# The four-term rule for offset segments

Two inductors made of straight segments have a mutual inductance that is a sum over pairs of segments. The segments of a pair may differ in length and may be shifted along their common direction. Such a pair needs no new integral: its mutual inductance follows from four values of the function that describes equal, aligned segments. This guide derives the rule and applies it to two inductors side by side on GaAs. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

- Each conductor is replaced by a filament along its centre line.
- The current is the same at every point of an inductor, and fields are quasi-static, without retardation.
- The permeability is $\mu_0$ everywhere. No other conductor, including a ground plane, carries induced current.
- Each inductor is a closed polygon; the opening at its port has zero length.

Let inductor $A$ carry the current $I_A$. Its vector potential is

$$\mathbf A(\mathbf r')=\frac{\mu_0 I_A}{4\pi}\oint_A\frac{d\mathbf l}{|\mathbf r-\mathbf r'|}.$$

By Stokes' theorem, the flux through inductor $B$ is the line integral of $\mathbf A$ around $B$. Dividing it by $I_A$ gives Neumann's formula:

$$M_{AB}=\frac{\mu_0}{4\pi}\oint_A\oint_B\frac{d\mathbf l\cdot d\mathbf l'}{|\mathbf r-\mathbf r'|}.$$

The direction in which each polygon is traversed is its positive current direction. Splitting both line integrals into straight segments gives the Greenhouse summation

$$M_{AB}=\sum_{i\in A}\sum_{j\in B}\varepsilon_{ij}M_{ij},$$

where $M_{ij}$ is the positive mutual inductance of segments $i$ and $j$ taken with parallel directions.

**Predict:** which values can $\varepsilon_{ij}$ take if all segments run along $x$ or $y$?

The factor $d\mathbf l\cdot d\mathbf l'$ decides. It gives $\varepsilon_{ij}=+1$ for parallel currents, $-1$ for antiparallel currents and $0$ for perpendicular segments. What remains is to find $M_{ij}$ for two parallel segments.

## 2. The integral for one pair

Place the first segment on the interval $[a_1,a_2]$ and the second on $[b_1,b_2]$ of a common coordinate axis, with $a_1<a_2$ and $b_1<b_2$. Their lines are a perpendicular distance $d>0$ apart. Points at coordinates $s$ and $t$ are separated by $\sqrt{(s-t)^2+d^2}$, so

$$M=\int_{a_1}^{a_2}\!ds\int_{b_1}^{b_2}\!dt\;g(s-t),\qquad g(u)=\frac{\mu_0}{4\pi}\frac{1}{\sqrt{u^2+d^2}}.$$

Two properties of $g$ will be used: it is smooth, because $d>0$, and it is even.

For equal, aligned segments, both intervals are $[0,x]$. Define

$$F(x)=\int_0^x\!ds\int_0^x\!dt\;g(s-t).$$

For $x>0$ this is the mutual inductance of two aligned filaments of length $x$.

**Predict:** what does the definition give for negative $x$?

Replace $s$ by $-s$ and $t$ by $-t$. The two sign changes of the differentials cancel, and $g$ is even, so $F(-x)=F(x)$. The argument of $F$ may therefore be a signed coordinate difference; its absolute value is the length that matters. Also, $F(0)=0$.

## 3. From the aligned pair back to the kernel

The double integral for $M$ contains $g$, while the known function is $F$. The next task is to express $g$ through $F$.

**Predict:** how many derivatives of $F$ are needed to remove two integrations?

Two. The variable $x$ occurs in both upper limits, so Leibniz's rule gives one term for each:

$$F'(x)=\int_0^x g(x-t)\,dt+\int_0^x g(s-x)\,ds.$$

Substitute $u=x-t$ in the first term and $u=x-s$ in the second. Since $g(-u)=g(u)$, both terms equal the same integral:

$$F'(x)=2\int_0^x g(u)\,du.$$

A second differentiation gives

$$F''(x)=2g(x),\qquad\text{so}\qquad g(u)=\tfrac12F''(u).$$

The factor $\tfrac12$ arises because lengthening an aligned pair moves two ends at once.

## 4. Two integrations give four terms

Insert $g=\tfrac12F''$ into the integral for $M$ and integrate over $t$ first.

**Predict:** which sign does the chain rule introduce?

Since $\dfrac{d}{dt}F'(s-t)=-F''(s-t)$, the lower limit enters with a plus sign:

$$\int_{b_1}^{b_2}g(s-t)\,dt=\tfrac12\left[F'(s-b_1)-F'(s-b_2)\right].$$

The integration over $s$ brings no further sign change:

$$M=\tfrac12\Big[F(s-b_1)-F(s-b_2)\Big]_{s=a_1}^{s=a_2}.$$

Writing out both limits gives the four-term rule:

$$\boxed{M=\tfrac12\left[F(a_2-b_1)+F(a_1-b_2)-F(a_2-b_2)-F(a_1-b_1)\right]}$$

All four values of $F$ belong to the same spacing $d$. In words: differences between *unlike* ends (an upper and a lower end) count plus, and differences between *like* ends count minus.

The derivation did not assume any order of the two intervals. The rule therefore holds for segments that overlap, for segments that are nested and for segments that lie apart.

## 5. Three layouts to try

**Predict:** apply the rule to equal, aligned segments of length $l$. Does it return $F(l)$?

With $a_1=b_1=0$ and $a_2=b_2=l$,

$$M=\tfrac12\left[F(l)+F(-l)-F(0)-F(0)\right]=F(l).$$

Now take segments of lengths $p$ and $q$ with $p>q$ and their lower ends level. The intervals are $[0,p]$ and $[0,q]$, so

$$M=\tfrac12\left[F(p)+F(q)-F(p-q)\right].$$

Finally, let a segment of length $p$ be followed, after an axial gap $h>0$, by one of length $q$. The intervals are $[0,p]$ and $[p+h,\,p+h+q]$.

**Predict:** which two lengths enter with a plus sign?

The unlike ends are separated by $h$ and by $p+h+q$. The like ends are separated by $p+h$ and $q+h$. Hence

$$M=\tfrac12\left[F(p+q+h)+F(h)-F(p+h)-F(q+h)\right].$$

## 6. The function $F$ in closed form

From Section 3,

$$F'(x)=\frac{\mu_0}{2\pi}\int_0^x\frac{du}{\sqrt{u^2+d^2}}=\frac{\mu_0}{2\pi}\,\operatorname{arsinh}\frac{x}{d}.$$

Integrate by parts, using

$$\frac{d}{dx}\operatorname{arsinh}\frac{x}{d}=\frac{1}{\sqrt{x^2+d^2}}.$$

This produces $x\operatorname{arsinh}(x/d)-\sqrt{x^2+d^2}$ plus a constant.

**Predict:** which constant is required?

The condition $F(0)=0$ requires $+d$. Therefore

$$F(x)=\frac{\mu_0}{2\pi}\left[x\operatorname{arsinh}\frac{x}{d}-\sqrt{x^2+d^2}+d\right].$$

Both $x$ and $\operatorname{arsinh}(x/d)$ are odd, so their product is even, as Section 2 demands.

## 7. Segments on the same line

Two inductors placed side by side can have sides that lie on one line. Then $d=0$, and $F$ diverges as $d\to0$ at fixed $x\neq0$. If the segments are separated by an axial gap $h>0$, however, the original integral stays finite: $|s-t|\ge h$ throughout the integration region, and the integrand tends uniformly to $\mu_0/(4\pi|s-t|)$. The divergent parts must therefore cancel in the four-term rule.

**Predict:** what does the rule give if $F$ is replaced by a linear function $\alpha+\beta x$?

The constants cancel because there are two plus signs and two minus signs. The linear part gives

$$\tfrac12\beta\left[(a_2-b_1)+(a_1-b_2)-(a_2-b_2)-(a_1-b_1)\right]=0.$$

For separated intervals, all four differences have the same sign. On them, $|x|$ is itself a linear function, so any term proportional to $|x|$ cancels as well.

To use this, write $\operatorname{arsinh}$ as a logarithm and split off the part that depends on $d$ through $\ln d$. With the gap $h$ as reference length,

$$F(x)=\frac{\mu_0}{2\pi}\left[|x|\ln\frac{|x|}{h}+|x|\left(\ln\frac{2h}{d}-1\right)+r_d(x)\right],$$

$$r_d(x)=|x|\ln\frac{|x|+\sqrt{x^2+d^2}}{2|x|}-\left(\sqrt{x^2+d^2}-|x|\right)+d.$$

At fixed $x\ne0$, $r_d(x)\to0$ as $d\to0$. The middle term is proportional to $|x|$ and drops out before the limit is taken. The first term survives, and its value at $|x|=h$ is zero. The collinear result is

$$M_0=\frac{\mu_0}{4\pi}\left[(p+q+h)\ln\frac{p+q+h}{h}-(p+h)\ln\frac{p+h}{h}-(q+h)\ln\frac{q+h}{h}\right].$$

## 8. Illustration: two inductors side by side on GaAs

Consider a model of two separate inductors in a GaAs amplifier. Each is one square turn, and both lie in the same plane. The GaAs substrate is taken as nonmagnetic and nonconducting, in line with Section 1. Its permittivity is not needed, because Neumann's formula contains none.

The centre-line dimensions are:

- side of inductor $A$: $p=$ 200 µm
- side of inductor $B$: $q=$ 120 µm
- distance between the facing sides: $h=$ 40 µm

The lower sides lie on the line $y=0$. Inductor $A$ occupies $0\le x\le p$, and inductor $B$ occupies $p+h\le x\le p+h+q$. Both are traversed counterclockwise.

**Predict:** of the sixteen pairs of sides, how many contribute?

Each side of $A$ is parallel to two sides of $B$, so eight pairs contribute. They form two groups.

*Horizontal pairs.* The intervals along $x$ are separated by $h$. The third layout of Section 5 applies at spacings $q$, $p$ and $p-q$; the two lower sides are collinear and use $M_0$.

*Vertical pairs.* The intervals along $y$ are $[0,p]$ and $[0,q]$. The second layout of Section 5 applies at spacings $h$, $h+q$, $p+h$ and $p+h+q$.

Counterclockwise traversal means that lower sides run along $+x$, right sides along $+y$, upper sides along $-x$ and left sides along $-y$. This fixes the signs.

| Side of $A$ | Side of $B$ | Spacing $d$ | $\varepsilon_{ij}$ | $\varepsilon_{ij}M_{ij}$ (pH) |
|---|---|---|---|---|
| lower | lower | $0$ | $+1$ | 13.917 |
| lower | upper | $q$ | $-1$ | -10.785 |
| upper | lower | $p$ | $-1$ | -8.579 |
| upper | upper | $p-q$ | $+1$ | 12.085 |
| right | left | $h$ | $-1$ | -36.420 |
| right | right | $h+q$ | $+1$ | 13.696 |
| left | left | $p+h$ | $+1$ | 9.549 |
| left | right | $p+h+q$ | $-1$ | -6.521 |

**Predict:** will the total be positive or negative?

The horizontal pairs add up to 6.64 pH and the vertical pairs to -19.70 pH. The vertical group is larger in magnitude, and the total is

$M_{AB}=$ -13.06 pH.

The minus sign means that a counterclockwise current in $A$ sends flux through $B$ against the positive normal of $B$. Reversing the traversal of one inductor reverses $d\mathbf l$ on all its sides, and with it the sign of $M_{AB}$.

The coupling weakens as the inductors are moved apart, but the vertical pairs outweigh the horizontal ones at every distance shown, so $M_{AB}$ stays negative. The curves give the two group sums and their total against $h$, with the sides fixed at $p=$ 200 µm and $q=$ 120 µm.

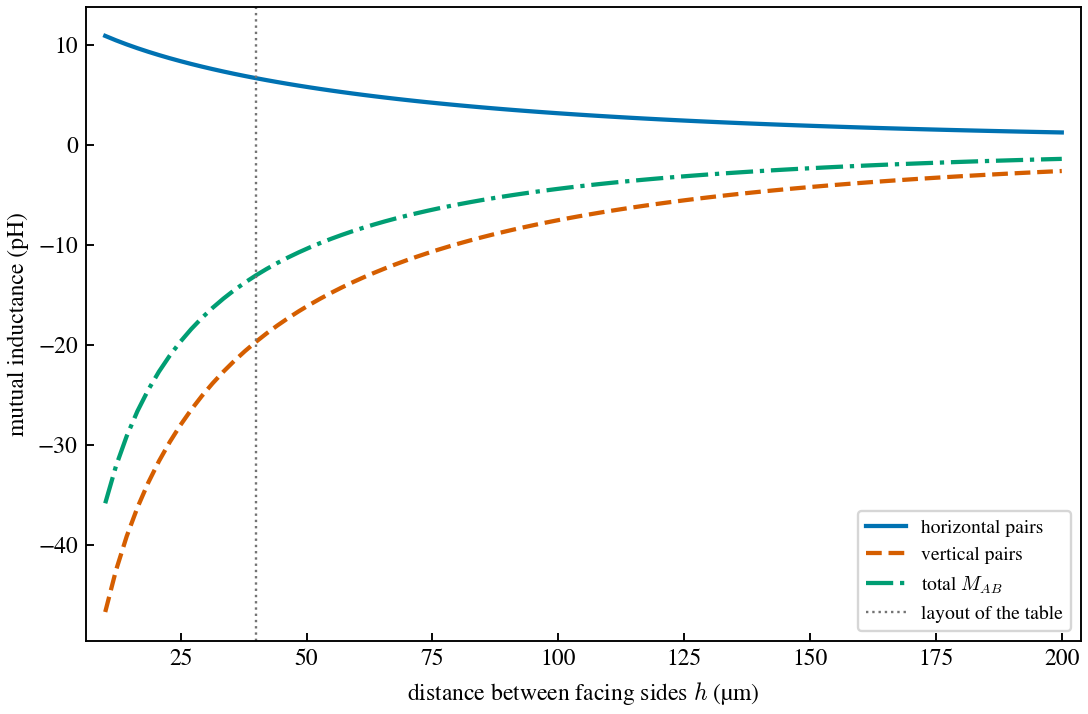

Now let $A$ carry a sinusoidal current of amplitude 10 mA at 10 GHz, while $B$ is open at its port. Faraday's law gives the voltage amplitude at the port of $B$:

$$V_B=2\pi f\,|M_{AB}|\,I_A.$$

For this model, $V_B=$ 8.21 mV.